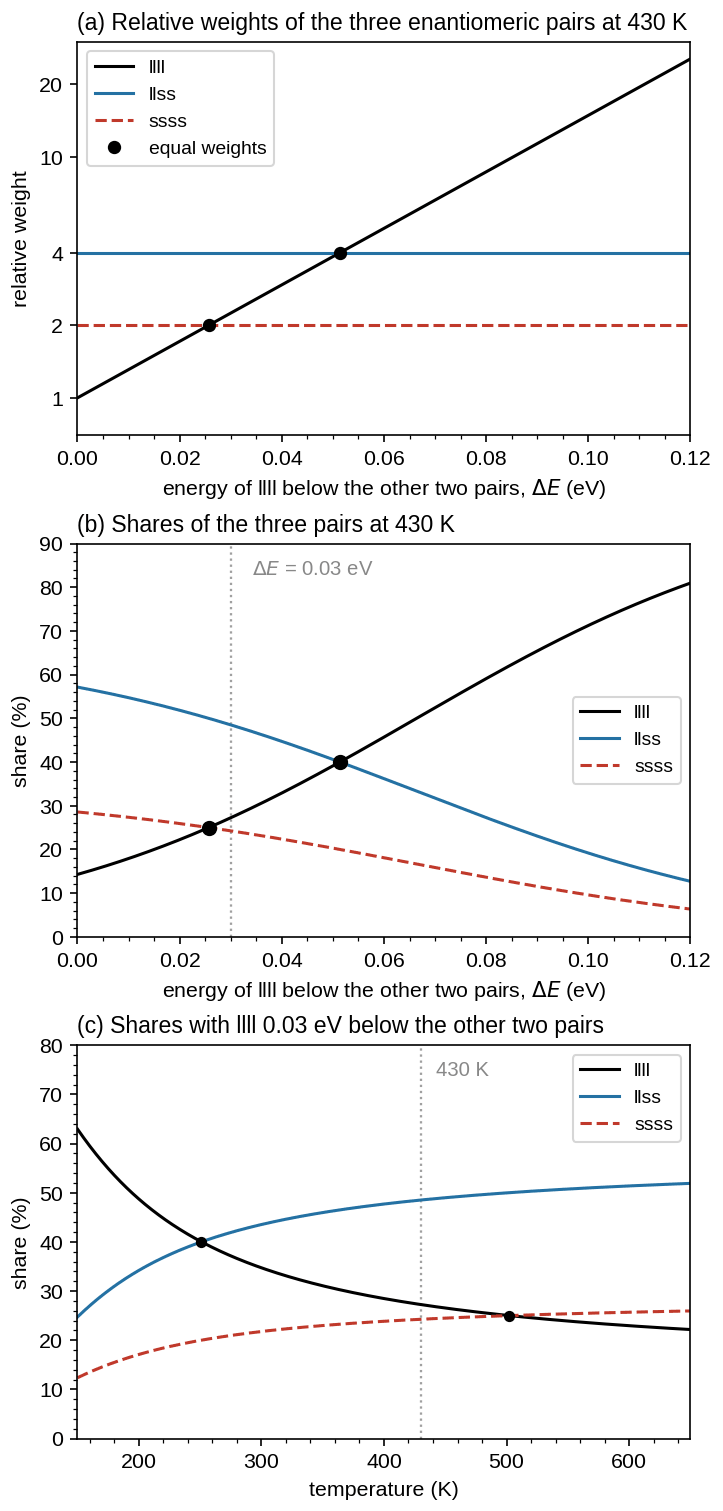

Many chemists expect the isomer of lowest energy to be the most abundant one at equilibrium. Panel (c) shows how far this can fail. Four identical chelate rings grip a metal ion at the corners of a square antiprism, each spanning an edge that either joins the two squares (*l*) or lies within one (*s*). This allows three patterns, each a pair of mirror images. Here llll is assigned an energy 0.03 eV below the other two, yet at the dotted line another pattern leads it clearly.

The reason is counting. If the eight donor atoms are labelled, llll can be laid out in 2 ways, ssss in 4 and llss in 8. The more symmetric the pattern, the fewer its distinct arrangements. For rigid complexes alike in all else, the populations therefore follow

$$\text{llll}:\text{ssss}:\text{llss}=e^{\Delta E/k_BT}:2:4,$$

where $\Delta E$ is the energy advantage of llll, $k_B$ Boltzmann's constant and $T$ the temperature.

Follow the black curve in (c) from the left to its first dot, where llll loses the lead. There the energy advantage exactly pays for the fourfold deficit, so $\Delta E=k_BT\ln 4$. Read off the temperature, multiply by $k_B\ln 4=1.19\times10^{-4}$ eV/K, and you recover the 0.03 eV. At the second dot only a twofold deficit has to be paid for. Since $\ln 4=2\ln 2$, this dot must lie at twice the temperature of the first, as the axis confirms. Beyond it, the pattern of lowest energy is the rarest of the three.

Where would the black curve end if heating continued without limit? Panel (b) holds the answer at its left edge: only $\Delta E/k_BT$ matters, so infinite temperature and zero energy difference give the same shares. Energy ranks single arrangements; an isomer's population also depends on how many it has.